Appendix A. LSZ reduction for electrons and photons, and the charge inferred from an off-shell Compton four-point function

A.1 Conventions and premises

Units are ħ = c = 1 with Heaviside–Lorentz charges, so that α = e²/4π. The metric is η = diag(1, −1, −1, −1), and γ^μγ^ν + γ^νγ^μ = 2η^μν. One-particle states are normalised to 2E(2π)³δ³(p − p′). The spinors obey (γ·p − m)u = 0 and (γ·p + m)v = 0, with spin sums Σuū = γ·p + m and Σvv̄ = γ·p − m, where m is the physical mass. Polarisation vectors are purely spatial, with ε·k = 0 and ε*·ε = −1. The connected part of an S-matrix element is written (2π)⁴δ⁴(Σp_out − Σp_in) iM. The Fourier transforms of the Heisenberg fields are

Ψ(p) = ∫d⁴x exp(ip·x) ψ(x),
Ψ̄(p) = ∫d⁴x exp(−ip·x) ψ̄(x),
Ã_μ(k) = ∫d⁴x exp(ik·x) A_μ(x).

For momenta on the mass shell, define at time t

b(t) = ∫d³x exp(ip·x) ūγ⁰ψ,
d†(t) = ∫d³x exp(−ip·x) v̄γ⁰ψ,
a(t) = −iε*^μ ∫d³x [exp(ik·x) ∂₀A_μ − A_μ ∂₀exp(ik·x)].   (1)

For canonically normalised free fields these are independent of time: b annihilates an electron, d† creates a positron and a annihilates a transverse photon. Each plane wave stands for a narrow wave packet, so that spatial surface terms vanish.

Three premises are used. First, the theory has a Poincaré-invariant vacuum, and its scattering states form in and out Fock spaces. Second, the weak asymptotic condition holds: between normalisable states, the matrix elements of b(t) tend to those of √Z₂ b_in as t → −∞ and of √Z₂ b_out as t → +∞. The same holds for d†, and for a with √Z₃ in place of √Z₂, and the limits for different particles may be taken in succession. Third, the two-point functions have simple poles on the mass shell, with remainders less singular than the poles. Any infrared regulator that this requires is kept in place; the propagators of Section A.3 meet the premise without one.

The asymptotic condition gives ⟨0|ψ(0)|p⟩ = √Z₂ u and the corresponding relation for the photon. Inserting one-particle states into the time-ordered two-point functions therefore identifies the same constants as the residues:

S(p) → iZ₂(γ·p + m)/(p² − m²),
D_μν(k) → −iZ₃η_μν/k² + terms in k_μk_ν.   (2)

The terms in k_μk_ν drop out on contraction with ε.

A.2 The reduction formula

The change of b(t) from t = −∞ to t = +∞ is the integral of its time derivative. Adding a spatial divergence, which integrates to zero, and using ūγ·p = mū gives

√Z₂ (b_out − b_in) = ∫d⁴x ∂_μ[exp(ip·x) ūγ^μψ]
= −i∫d⁴x exp(ip·x) ū(iγ·∂ − m)ψ.   (3)

The same steps apply to d†, with v̄γ·p = −mv̄. In the time derivative of a(t), the terms with one derivative on each factor cancel. Since the plane wave obeys the wave equation, two spatial integrations by parts then give

√Z₃ (a_out − a_in) = −iε*^μ ∫d⁴x exp(ik·x) □A_μ.   (4)

To evaluate the right-hand sides, take the momentum off the mass shell, move the derivatives onto the exponential, and return to the mass shell at the end. With K(p) = −i(γ·p − m), these relations and their adjoints become

√Z₂ (b_out − b_in) = ūK(p)Ψ(p),
√Z₂ (b†_in − b†_out) = Ψ̄(p)K(p)u,
√Z₂ (d†_in − d†_out) = −v̄K(−p)Ψ(−p),
√Z₂ (d_out − d_in) = −Ψ̄(−p)K(−p)v,
√Z₃ (a_out − a_in) = ik² ε*·Ã(k),
√Z₃ (a†_in − a†_out) = ik² ε·Ã(−k).   (5)

Now let X be a product of other fields, and apply the same argument to the time-ordered product T[b(t)X]. Time ordering places b(+∞) on the left and b(−∞) on the right. Between an out state and an in state,

b_out T[X] ∓ T[X] b_in = Z₂^(−1/2) ūK(p) T[Ψ(p)X],   (6)

with the lower sign when X contains an odd number of fermion fields. The Fourier integral and the derivatives stand outside the time ordering. The first term on the left adds an electron to the out state. In the second, b_in either gives zero or removes an incoming electron of the same momentum, which is a disconnected contribution. Repeating the step for each particle turns the connected S-matrix element into a connected vacuum Green function with one operator from (5) on each leg.

For Compton scattering, p + k → p′ + k′, define G by

(2π)⁴δ⁴(p + k − p′ − k′) G_νμ = ⟨0|T[Ψ(p′) Ã_ν(k′) Ã_μ(−k) Ψ̄(p)]|0⟩_connected.

The reduction gives

iM = (Z₂Z₃)⁻¹ lim (ik′²)(ik²) ū′K(p′) ε′*^ν G_νμ ε^μ K(p)u,   (7)

where the limit puts all four momenta on shell. There ū′K(p′), K(p)u, k² and k′² vanish, so a term of G contributes only if it has a pole in each of the four legs.

The amputated function Γ is defined by removing a full propagator from each leg:

G_νμ = S(p′) D_νρ(k′) Γ^ρσ D_σμ(k) S(p).

By (2), ūK(p)S(p) → Z₂ū and ik²ε^μD_μν → Z₃ε_ν on shell. Each leg thus supplies Z from its propagator and Z^(−1/2) from (5), which leaves √Z:

iM = Z₂Z₃ ū′ ε′*_ν Γ^νμ ε_μ u.   (8)

The argument treats each leg separately, so it extends to any process. The amplitude iM is the amputated connected function at p² = m² and k² = 0, contracted with

√Z₂ u for an incoming electron, √Z₂ ū for an outgoing electron,
√Z₂ v̄ for an incoming positron, √Z₂ v for an outgoing positron,
√Z₃ ε for an incoming photon, √Z₃ ε* for an outgoing photon.

The order of the fermion operators and the minus signs in (5) fix one overall sign, common to all diagrams of the process. This is the Lehmann–Symanzik–Zimmermann (LSZ) formula. Inserting (2) and the spin sums into the definition of Γ puts it in residue form:

lim (p′² − m²)(p² − m²) k′² k² ε′*^ν G_νμ ε^μ = iZ₂Z₃ Σ u′(s′) M(s′, s) ū(s),   (9)

where the sum runs over the initial and final spins s and s′.

A.3 The four-point function at order e²

The model is electrodynamics in Feynman gauge with fields of arbitrary normalisation:

ℒ = Z₂⁻¹ ψ̄(iγ·∂ − m)ψ − Z₃⁻¹[¼F_μνF^μν + ½(∂·A)²] − gψ̄γ^μψA_μ.

Its parameters are m, Z₂, Z₃ and g. Each Green function is taken at its lowest order: the two-point functions at order g⁰ and the four-point function at order g². The propagators are then the pole terms displayed in (2), without k_μk_ν terms, and the vertex is −igγ^μ. The two photons can be attached to the electron line in two orders, so

ε′*_ν Γ^νμ ε_μ = −ig²Z₂ B,

B = γ·ε′* [γ·(p + k) + m] γ·ε / [(p + k)² − m²]
+ γ·ε [γ·(p − k′) + m] γ·ε′* / [(p − k′)² − m²].   (10)

The factor Z₂ here comes from the internal electron line. Equation (8) now yields the Compton amplitude

M = −e² ū′Bu,   e² = g²Z₂²Z₃.   (11)

Under the rescaling ψ → λψ, A → λ′A with real constants, Z₂ is multiplied by λ², Z₃ by λ′² and g by 1/(λ²λ′). The charge e and the amplitude are therefore independent of the normalisation of the fields.

Take backward scattering in the centre-of-mass frame, with both photons polarised along x:

p = (E, 0, 0, −κ),   k = (ω, 0, 0, κ),
p′ = (E, 0, 0, κ),   k′ = (ω, 0, 0, −κ).

At fixed κ > 0 the energies E and ω are free. The distances from the poles are Δ = E² − κ² − m² for both electrons and k² = ω² − κ² for both photons. The mass shell is at ω = κ and E = E₀ = √(m² + κ²). The internal momenta have no spatial part, and their energies are W₊ = E + ω and W₋ = E − ω. Since γ·ε anticommutes with γ⁰ and squares to −1,

B = (γ⁰W₊ − m)/(W₊² − m²) + (γ⁰W₋ − m)/(W₋² − m²).   (12)

On shell, W₊² − m² = 2κW₊, W₋² − m² = −2κW₋ and W₊W₋ = m². The terms in γ⁰ cancel, and B is the unit matrix divided by m. For Dirac-representation spinors with spin quantised along z, ū′u equals 2E₀ for equal spins and zero for opposite spins. The amplitude thus preserves the spin, and for either spin it is

M = −2e²E₀/m.   (13)

Three scalar functions carry the information needed off shell:

f = tr[γ·p S(p)]/(4ip²) = Z₂/Δ,
h = −iε^μD_μνε^ν = Z₃/k²,
Y = (i/4) tr[ε^νG_νμε^μ].   (14)

Restoring the four external propagators to (10) gives

Y = e²Z₂Z₃ N/[Δ²(k²)²],   N = ¼ tr[(γ·p′ + m)B(γ·p + m)].   (15)

The trace follows from p·p′ = E² + κ². With P = 2Eω and Q = E² + ω² − m², the two terms of (12) contribute m(Δ + P)/(Q + P) and m(Δ − P)/(Q − P). For P² ≠ Q², which keeps the internal electron off shell, their sum is

N = 2m(P² − ΔQ)/(P² − Q²).   (16)

On shell N takes the value N₀ = 2E₀²/m. Comparison with (13) shows that

lim Δ²(k²)² Y = −E₀Z₂Z₃M,   (17)

which is also i/4 times the trace of (9).

A.4 The data

The values in Table 1 are made for the exercise. They stand for the output of a calculation in this model whose four parameters are undisclosed. The spatial momentum is κ = 0.600 MeV, and the momenta are taken as free of error. Each value of f, h and Y is rounded to four figures and carries an independent relative standard error r₀ = 0.2 %, rounding included.

Table 1. Off-shell Green functions.

point | E (MeV) | ω (MeV) | f (MeV⁻²) | h (MeV⁻²) | Y (MeV⁻⁷)
1 | 0.950 | 0.750 | 2.841 | 4.441 | 60.43
2 | 0.820 | 0.630 | 15.62 | – | 4.672 × 10⁴
3 | 0.795 | 0.605 | 73.31 | – | 3.745 × 10⁷

The task is to infer m, Z₂, Z₃ and the charge, with their errors, and from them the on-shell amplitude and cross section. By (15), the four-point data depend on the charge through the product e²Z₂Z₃, so the two-point data are needed to separate it. All the data are even in g and leave its sign undetermined.

A.5 Inversion

Subscripts on p², k², f, h, Y, Δ and N label the rows of Table 1. The equations f₁(p₁² − m²) = Z₂ and f₂(p₂² − m²) = Z₂ are linear in m² and Z₂. With L = p₁² − p₂² = Δ₁ − Δ₂, they and the photon datum give

m² = (p₂²f₂ − p₁²f₁)/(f₂ − f₁),
Z₂ = Lf₁f₂/(f₂ − f₁),
Z₃ = k₁²h₁.   (18)

The results are m = 0.51112 MeV, Z₂ = 0.7990 and Z₃ = 0.8993. The electron pole then lies at E₀ = 0.7882 MeV.

Each four-point value now supplies an estimate of the charge, in which Δ_j is formed from the mass (18) and f₃ is not used:

e²(j) = Y_j Δ_j² (k_j²)²/(Z₂Z₃N_j).   (19)

By (14) this can be written e² = Z₂Z₃ [Y/(f²h²)]/N, which displays the steps of the reduction. Division by f²h² amputates the four legs, Z₂Z₃ is the product of the four factors √Z, and N contains the dependence on the momenta.

Table 2. Estimates of the charge.

point | Δ (MeV²) | N/N₀ | e²(j)
1 | 0.2813 | 1.223 | 0.09172
2 | 0.05116 | 1.041 | 0.09155
3 | 0.0108 | 1.009 | 0.08967

Taking Δ²(k²)²Y at a finite distance from the poles as the residue (17) would amount to replacing N_j by N₀ in (19). It would multiply the estimate by the ratio N/N₀ in Table 2, which is closest to 1 at point 3. Equation (19) removes this bias within the model by retaining the off-shell form (16).

A.6 Propagation of the errors

The errors are propagated to first order. Let r₁, r₂ and r_h be the relative errors of f₁, f₂ and h₁, and let y_j be that of Y_j. Varying f = Z₂/Δ at fixed momentum gives

r_j = δ ln Z₂ + (2m²/Δ_j) δ ln m,   j = 1, 2.

Solving these two equations, and varying Z₃ = k₁²h₁, yields

δ ln m = w(r₂ − r₁),   w = Δ₁Δ₂/(2m²L),
δ ln Z₂ = (Δ₁r₁ − Δ₂r₂)/L,
δ ln Z₃ = r_h.   (20)

Here w = 0.120. The relative standard errors of m, Z₂ and Z₃ are √2 wr₀, r₀√(Δ₁² + Δ₂²)/L and r₀, so that

m = (0.51112 ± 0.00017) MeV,
Z₂ = 0.7990 ± 0.0020,
Z₃ = 0.8993 ± 0.0018.

The errors of m and Z₂ are correlated, since both come from r₁ and r₂. Further quantities are therefore expressed through the independent errors before any squares are added.

The mass enters (19) through Δ and through N. Both Δ and Q have the derivative −2m with respect to m, so (16) gives

ν = ∂ ln N/∂ ln m = 1 + 2m²(Q + Δ)/(P² − ΔQ) − 4m²Q/(P² − Q²).

The variation of (19) is

δ ln e²(j) = y_j − δ ln Z₂ − δ ln Z₃ − Λ_j δ ln m,   Λ_j = 4m²/Δ_j + ν_j.

Inserting (20) gives

δ ln e²(j) = y_j − r_h + c_j r₂ − (1 + c_j) r₁,   c_j = Δ₂/L − wΛ_j.   (21)

The coefficients of r₁ and r₂ add up to −1. A common relative error in f₁, f₂ and Y_j therefore cancels, as does a common one in h₁ and Y_j; these are the rescalings of ψ and A under which e is invariant. For independent errors, the relative standard error of e²(j) is R(c_j), where

R(c) = r₀√[2 + c² + (1 + c)²].   (22)

This function has its minimum, r₀√(5/2) = 0.32 %, at c = −1/2.

Table 3. Sensitivity of the three estimates.

point | Λ | c | R (%)
1 | 3.01 | −0.138 | 0.33
2 | 19.8 | −2.15 | 0.56
3 | 96.3 | −11.3 | 3.1

The error grows from point 1 to point 3. As Δ_j → 0, the coefficient c_j behaves as −4m²w/Δ_j, because the factor Δ_j² that cancels the electron poles is formed with an uncertain mass. At point 3 the mass error of 0.034 % becomes an error of 1.6 % in Δ₃. With Δ₃ formed from the mass fixed by f₁ and f₂, and f₃ left unused, point 3 gives the least precise of the three estimates.

The relative error of e² is plotted against Δ at κ = 0.600 MeV and r₀ = 0.2 %, along the path ω − κ = E − E₀, which passes close to the three data points. Towards the pole the standard error R grows, while the bias N/N₀ − 1 that would come from replacing N by N₀ falls, so that with this replacement no distance would make both small. Equation (19) is free of the bias and can be used far from the pole, where R is close to its minimum of 0.32 %.

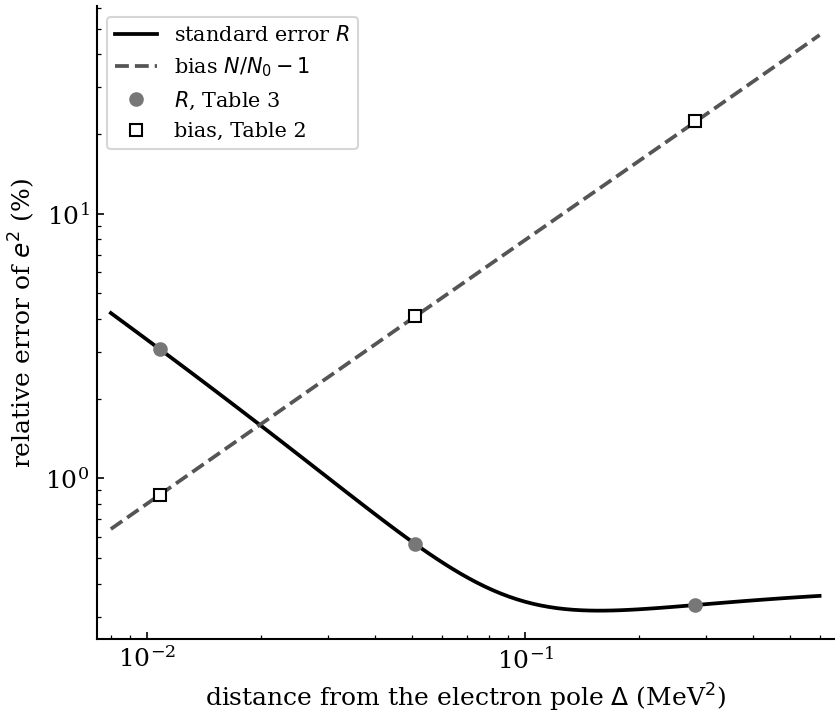

The three estimates share the errors r₁, r₂ and r_h, and a test of their consistency must allow for this. By (21),

δ ln[e²(j)/e²(1)] = y_j − y₁ + (c_j − c₁)(r₂ − r₁),

whose standard deviation for j = 2, 3 is r₀√[2 + 2(c_j − c₁)²]. In units of this deviation, ln[e²(j)/e²(1)] is -0.30 for point 2 and -0.71 for point 3. Both are smaller than 1 in magnitude, so Y₂ and Y₃ agree with the parameters fixed by point 1 and f₂.

A.7 Charge, amplitude and cross section

The estimate with the smallest error is that of point 1:

e² = 0.09172 ± 0.00030,   1/α = 137.00 ± 0.46.

The coupling in the Lagrangian follows from g² = e²/(Z₂²Z₃). Equations (20) and (21) give

δ ln g² = y₁ − 2r_h + (c₁ + 2Δ₂/L) r₂ − (1 + c₁ + 2Δ₁/L) r₁.

The relative error of |g| is half that of g², and |g| = 0.3997 ± 0.0016.

In the amplitude (13) the mass enters once more, through ∂ ln(E₀/m)/∂ ln m = −κ²/E₀². This shifts c₁ in (21), and the relative error of M is R(c₁ − wκ²/E₀²). At the given κ,

M = -0.2829 ± 0.0009.

Omitting the leg factors in (8) would multiply this amplitude by 1/(Z₂Z₃) = 1.39.

For elastic two-body scattering in the centre-of-mass frame, dσ/dΩ = |M|²/[64π²(E₀ + κ)²]. Since M preserves the spin and is the same for both spins, averaging over the initial spin and summing over the final spin leaves |M|² unchanged. For backward scattering with both photons polarised along x,

dσ/dΩ = α²E₀²/[m²(E₀ + κ)²].   (23)

Its logarithmic derivative with respect to m at fixed α is −2ρ, with ρ = 1 − κ/E₀ + κ²/E₀². The relative error of the cross section is therefore 2R(c₁ − wρ). Restoring the factor (ħc)² gives dσ/dΩ = 2.56 × 10⁻²⁶ cm² per steradian, with a relative standard error of 0.65 %.

The entries of Table 1 were made from the electron mass, m = 0.51100 MeV, the fine-structure constant, 1/α = 137.04, and the assumed normalisations Z₂ = 0.8 and Z₃ = 0.9. Each entry was displaced and rounded, with a total relative change smaller than r₀. The inferred m, Z₂, Z₃ and α each lie within one standard error of these values.